QUESTION

A quasi-static large-signal model of a GaAs MESFET switch gives the gate two bias-dependent capacitances, Cgs(Vgs,Vgd) and Cgd(Vgs,Vgd). The drain-source voltage changes sign during operation.

(a) Find the condition under which the model draws no net gate charge over every closed voltage cycle, and the direct gate current when the condition fails. Give two independent derivations.
(b) State what each derivation assumes.
(c) Show that the Statz gate charge meets the condition and is symmetric under source-drain reversal.
(d) Show by a worked case that source-drain symmetry alone does not ensure charge conservation.

CONVENTIONS AND RESULT

Write x = Vgs = Vg − Vs and y = Vgd = Vg − Vd, so that Vds = x − y. Current into the gate is positive. Conduction through the gate junction is left out, so the gate current is

  ig = Cgs(x,y) dx/dt + Cgd(x,y) dy/dt.  (1)

The capacitances are continuously differentiable in a convex region D of the (x,y) plane. A cycle is a continuous, piecewise smooth closed path in D, run through once in each period T = 1/f. Define the mismatch

  M(x,y) = ∂Cgd/∂x − ∂Cgs/∂y.  (2)

Result: the net gate charge vanishes for every closed cycle in D if and only if M = 0 throughout D, that is,

  ∂Cgs/∂Vgd = ∂Cgd/∂Vgs.  (3)

Equivalently, one function Qg(x,y) exists with Cgs = ∂Qg/∂x and Cgd = ∂Qg/∂y. Otherwise a cycle that runs once anticlockwise around an area A, with x plotted to the right and y upward, gives the direct gate current

  Idc = f ∬A M dx dy.  (4)

Clockwise traversal reverses the sign.

ANSWER (a), FIRST DERIVATION: GREEN'S THEOREM AND A STATE FUNCTION

Step 1. Charge per cycle.
Integrate (1) over one period. Time drops out, and a line integral remains:

  Qcyc = ∫₀ᵀ ig dt = ∮ (Cgs dx + Cgd dy).  (5)

The charge depends on the path in the voltage plane and its sense, but not on the speed along the path. The mean current is Qcyc/T = f Qcyc.

Step 2. Area integral.
Let the path be a simple loop, traversed anticlockwise, with interior A. Since D is convex, A lies in D. Green's theorem states

  ∮ (P dx + R dy) = ∬A (∂R/∂x − ∂P/∂y) dx dy.

With P = Cgs and R = Cgd this becomes

  Qcyc = ∬A M dx dy.  (6)

Multiplication by f gives (4).

Step 3. The condition is necessary.
Suppose that M differs from zero at some interior point of D. By continuity it keeps its sign in a small disc around that point. The circle bounding this disc is a permitted cycle, and (6) gives it a nonzero charge. Vanishing charge for every cycle therefore requires M = 0 inside D, and by continuity throughout D.

Step 4. The condition is sufficient.
Let M = 0. Choose a fixed point P₀ in D and define Qg(P) as the integral of Cgs dx + Cgd dy along the straight segment from P₀ to P. Take a neighbouring point P′ displaced from P by h in the x direction. The triangle P₀PP′ lies in D, and by Green's theorem the integral around it is zero. Hence

  Qg(x+h,y) − Qg(x,y) = ∫ₓˣ⁺ʰ Cgs(s,y) ds.

If the three points are collinear, the same equation follows from adding segments. Division by h and the limit h → 0 give ∂Qg/∂x = Cgs. A displacement in the y direction gives ∂Qg/∂y = Cgd in the same way.

The chain rule now turns (1) into ig = dQg/dt. Over any closed cycle, including one that crosses itself, Qg returns to its initial value, so Qcyc = 0.

Conversely, if the capacitances derive from one Qg, their continuous derivatives make its mixed second derivatives equal, and (3) follows. This completes the first derivation.

ANSWER (a), SECOND DERIVATION: GROWTH OF THE DRIVE AMPLITUDE

This route uses neither Green's theorem nor a charge function. It follows the charge per cycle as a waveform is scaled up from zero.

Step 1. A family of cycles.
Let the actual cycle be x₀ + u(t), y₀ + v(t), where (x₀,y₀) is a fixed point of D and u, v have period T. For 0 ≤ λ ≤ 1 consider

  x = x₀ + λu(t), y = y₀ + λv(t).

Convexity keeps every member of the family in D. With a prime for d/dt, the charge per cycle is

  q(λ) = λ ∫₀ᵀ (Cgs u′ + Cgd v′) dt.  (7)

At λ = 0 the voltages stand still and q(0) = 0. At λ = 1, q(1) = Qcyc.

Step 2. Derivative with respect to amplitude.
Write Cgs,x for ∂Cgs/∂x, and similarly for the other derivatives. Then

  dq/dλ = ∫₀ᵀ [Cgs u′ + Cgd v′
     + λu′(u Cgs,x + v Cgs,y)
     + λv′(u Cgd,x + v Cgd,y)] dt.  (8)

Integrate the first two terms by parts. Periodicity removes the boundary terms:

  ∫₀ᵀ Cgs u′ dt = −λ ∫₀ᵀ u (Cgs,x u′ + Cgs,y v′) dt,
  ∫₀ᵀ Cgd v′ dt = −λ ∫₀ᵀ v (Cgd,x u′ + Cgd,y v′) dt.

Insert these in (8). The terms with Cgs,x cancel, as do those with Cgd,y. The remainder is

  dq/dλ = λ ∫₀ᵀ (Cgd,x − Cgs,y)(uv′ − vu′) dt
     = λ ∫₀ᵀ M (uv′ − vu′) dt.  (9)

Step 3. Integration over amplitude.
Since q(0) = 0,

  Qcyc = ∫₀¹ dλ ∫₀ᵀ dt M λ(uv′ − vu′).  (10)

The Jacobian of the map from (λ,t) to (x,y) is

  (∂x/∂λ)(∂y/∂t) − (∂x/∂t)(∂y/∂λ) = λ(uv′ − vu′).

Equation (10) therefore integrates M over the signed area swept by the segment from (x₀,y₀) to the moving voltage point.

To find how often a point P is counted, draw the ray that starts at P and points away from (x₀,y₀). The swept segment covers P whenever the cycle crosses this ray, with a plus sign for an anticlockwise crossing and a minus sign for a clockwise one. For almost every P the signed number of crossings is the winding number n(P) of the cycle around P. Thus

  Qcyc = ∬ n M dx dy.  (11)

For a simple anticlockwise loop, n = 1 inside and n = 0 outside. Multiplication by f gives (4).

Step 4. The condition is sufficient.
If M = 0 in D, the integrand in (10) vanishes, so every closed cycle has Qcyc = 0.

The charge function can also be written down. With u = x − x₀ and v = y − y₀ now denoting a fixed displacement, set

  Qg(x,y) = ∫₀¹ [u Cgs + v Cgd] dλ,  (12)

where the capacitances are taken at (x₀+λu, y₀+λv). Differentiation and (3) give

  ∂Qg/∂x = ∫₀¹ [Cgs + λ(u Cgs,x + v Cgs,y)] dλ
      = ∫₀¹ d(λCgs)/dλ dλ = Cgs.

Exchange of the roles of x and y gives ∂Qg/∂y = Cgd.

Step 5. The condition is necessary.
Drive the two voltages sinusoidally about an interior point of D:

  u = a cos ωt, v = b cos(ωt + φ), ω = 2πf.

Then uv′ − vu′ = −abω sin φ, which is constant in time. For small a and b, M tends to its value at the centre, and (10) gives

  Qcyc = −π a b sin φ M(x₀,y₀) + terms of smaller order than ab,  (13)

when a and b shrink in a fixed ratio. Choose φ = −π/2 and a = b. If Qcyc vanishes for every such cycle, division by πa² and the limit a → 0 give M(x₀,y₀) = 0. The centre was arbitrary, so M = 0 inside D and, by continuity, throughout D.

For φ = 0 or φ = π the factor uv′ − vu′ is zero at every amplitude, and (10) gives Qcyc = 0 for any M. A test with in-phase or antiphase sinusoids therefore cannot reveal a mismatch.

ANSWER (b): WHAT EACH ROUTE ASSUMES

Both routes assume:
• capacitances that depend on the instantaneous Vgs and Vgd, with no memory of earlier voltages;
• continuous first derivatives of the capacitances;
• voltages that return to their starting values after each period;
• a gate current made up of the two capacitive terms in (1).

The first route further uses Green's theorem. Its area formula is derived for simple loops. Self-crossing cycles are covered when M = 0, through the state function Qg. Convexity of D places the triangles in Step 4 inside the region.

The second route uses differentiation under the integral sign, periodicity in the integration by parts, and the count of ray crossings. Convexity of D permits the amplitude to shrink to zero. Its area formula covers self-crossing cycles through the winding number, and its proof of sufficiency needs no charge function.

ANSWER (c): THE STATZ GATE CHARGE

Use the square-root branch of the Statz charge in the bias range Vn < Vbi. Define

  S = √[(x − y)² + Δ²],
  V₁ = ½(x + y + S), V₂ = ½(x + y − S),
  Vn = ½{V₁ + VT + √[(V₁ − VT)² + δ²]},
  Qg = 2Cgs0 Vbi[1 − √(1 − Vn/Vbi)] + Cgd0 V₂.  (14)

Here Vbi is the built-in voltage, VT the threshold voltage, and Δ and δ are positive smoothing voltages. Cgs0 and Cgd0 are constant capacitances.

Reversal symmetry. Exchange of source and drain exchanges x and y. It leaves x + y and (x − y)² unchanged, and with them S, V₁, V₂, Vn and Qg. Hence

  Qg(x,y) = Qg(y,x), Cgs(x,y) = Cgd(y,x).  (15)

Capacitances. Let

  K₊ = ½[1 + (x − y)/S], K₋ = ½[1 − (x − y)/S].

Then ∂V₁/∂x = ∂V₂/∂y = K₊ and ∂V₁/∂y = ∂V₂/∂x = K₋. Let G(V₁) be the first term of Qg. Its derivative is

  G′ = Cgs0 K₁/√(1 − Vn/Vbi),
  K₁ = ½{1 + (V₁ − VT)/√[(V₁ − VT)² + δ²]}.

Therefore

  Cgs = G′K₊ + Cgd0 K₋,
  Cgd = G′K₋ + Cgd0 K₊.  (16)

At Vds = 0 both weights equal ½, and Cgs = Cgd. For Vds ≫ Δ, K₊ tends to 1 and K₋ to 0, so the junction term belongs to Cgs. For Vds ≪ −Δ it belongs to Cgd. The two capacitances thus exchange roles smoothly.

Conservation. The derivatives of the weights are

  ∂K₊/∂x = ∂K₋/∂y = Δ²/(2S³),
  ∂K₊/∂y = ∂K₋/∂x = −Δ²/(2S³).

Differentiation of either line of (16) gives the same expression:

  ∂Cgs/∂y = ∂Cgd/∂x = G″K₊K₋ − (G′ − Cgd0)Δ²/(2S³).  (17)

Thus M = 0, and (3) is satisfied.

ANSWER (d): A SYMMETRIC MODEL THAT LOSES CHARGE

Replace the common junction term by two separate ones, each controlled by its own terminal voltage. With J(V) = Cgs0/√(1 − V/Vbi), let

  Cgs = J(x)K₊ + Cgd0 K₋,
  Cgd = J(y)K₋ + Cgd0 K₊.  (18)

Exchange of x and y exchanges Cgs and Cgd, so the source-drain symmetry is intact. The mismatch is

  M = ∂Cgd/∂x − ∂Cgs/∂y = [Δ²/(2S³)] [J(x) − J(y)].  (19)

The terms with Cgd0 have cancelled. Since J increases with voltage, M is nonzero wherever Vds ≠ 0. The symmetric model (18) therefore has no gate charge Qg.

Model device. For a uniformly doped channel and a one-sided abrupt depletion layer under a gate of width W and length L,

  Cgs0 = W L √[qNε/(2Vbi)], ε = εr ε₀.

The static dielectric constant of GaAs is εr = 12.87 at 300 K (compiled value, Rakita 2019). The assumed device parameters are N = 10¹⁷ cm⁻³, Vbi = 0.8 V, W = 1 mm, L = 500 nm, Δ = 0.4 V and Cgd0/Cgs0 = 0.2. They give Cgs0 = 534 fF.

Cycle. The given drive is

  Vgs = −1.0 V + (0.5 V) cos ωt,
  Vgd = −1.4 V + (0.5 V) sin ωt, f = 1 GHz.

The path is an anticlockwise circle. Over the cycle Vds runs between −0.307 V and 1.11 V, so source and drain reverse.

Charge and current. The line integral (5) with the capacitances (18) gives

  Qcyc = 6.04 fC.

The area integral of (19) over the disc gives

  ∬ M dx dy = 6.04 fC.

The spurious direct gate current of this model is therefore

  Idc = f Qcyc = 0.00604 mA.

On the same circle, the Statz capacitances (16) give Qcyc = 0 by (17). A numerical evaluation with the assumed values VT = −2 V and δ = 0.2 V confirms this to within the tolerance of the integration.

A cycle that hides the fault. Equation (19) gives M(y,x) = −M(x,y). If a simple loop encloses a region that is symmetric about the line Vgs = Vgd, reflection in this line changes the sign of the integral of M but leaves the region unchanged. The integral is then zero. Moving the centre of the circle to Vgs = Vgd = −1.20 V produces such a loop. The non-conserving model then draws no net charge, although Vds still reverses. A test for charge conservation must include cycles that lack this symmetry, or examine (3) directly.

The mismatch M of the symmetric model (18) is plotted against Vds for the model device, with Δ = 0.4 V and the mean (Vgs + Vgd)/2 held at −1.20 V. It changes sign with Vds, whereas M = 0 everywhere in the Statz model. The Vds range of the first circle, between the vertical lines, lies mostly on the positive side, while a circle centred at Vds = 0 covers both signs equally.

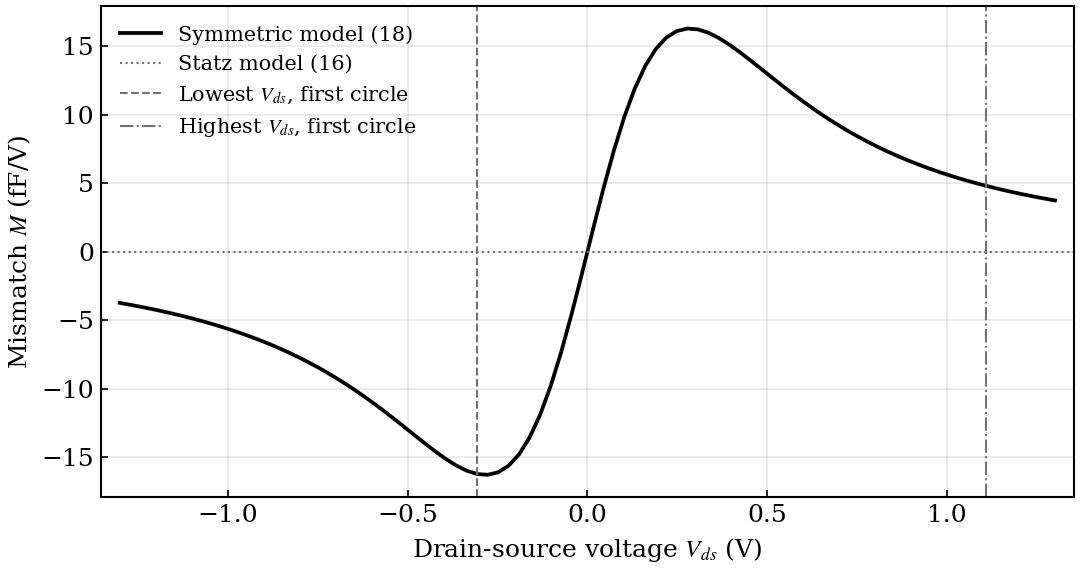

